# From H₂ to LiH: same-spin energy and the CCD error

In closed-shell H₂, both electrons share one spatial orbital, so the same-spin correlation energy is exactly zero in any basis. Coupled-cluster doubles (CCD) can still miss full CI, but only because it lacks single excitations. LiH, here at 1.60 Å with all four electrons correlated, adds a core pair, and core and valence electrons of equal spin can now correlate.

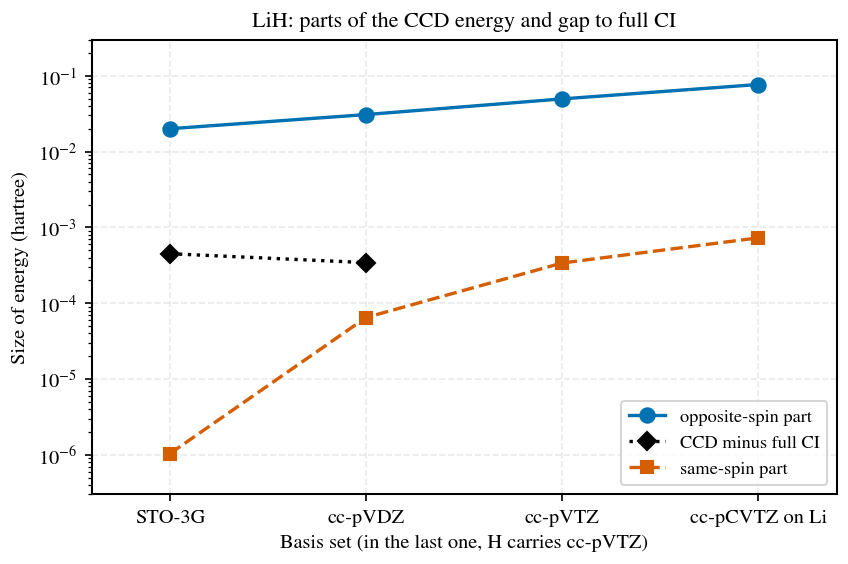

The origin of the error largely carries over: in STO-3G, adding singles recovers 0.00044 of the 0.00045 hartree gap. The same-spin energy is what changes.

Suppose we keep H₂'s energy expression for LiH, leaving the CCD amplitudes alone but counting only opposite-spin terms. The energy rises by the height of the orange square, which adds directly to the black diamond's gap. In STO-3G the vertical distance between the two markers shows how little this matters. In cc-pVDZ the readings give

$$\frac{6.5\times10^{-5}}{3.4\times10^{-4}}\approx0.19,$$

so the error grows by about a fifth.

Now compare the height of the cc-pVTZ square with that of the cc-pVDZ diamond. If the gap to full CI, not calculated in cc-pVTZ, kept its cc-pVDZ size, H₂'s expression would roughly double the error.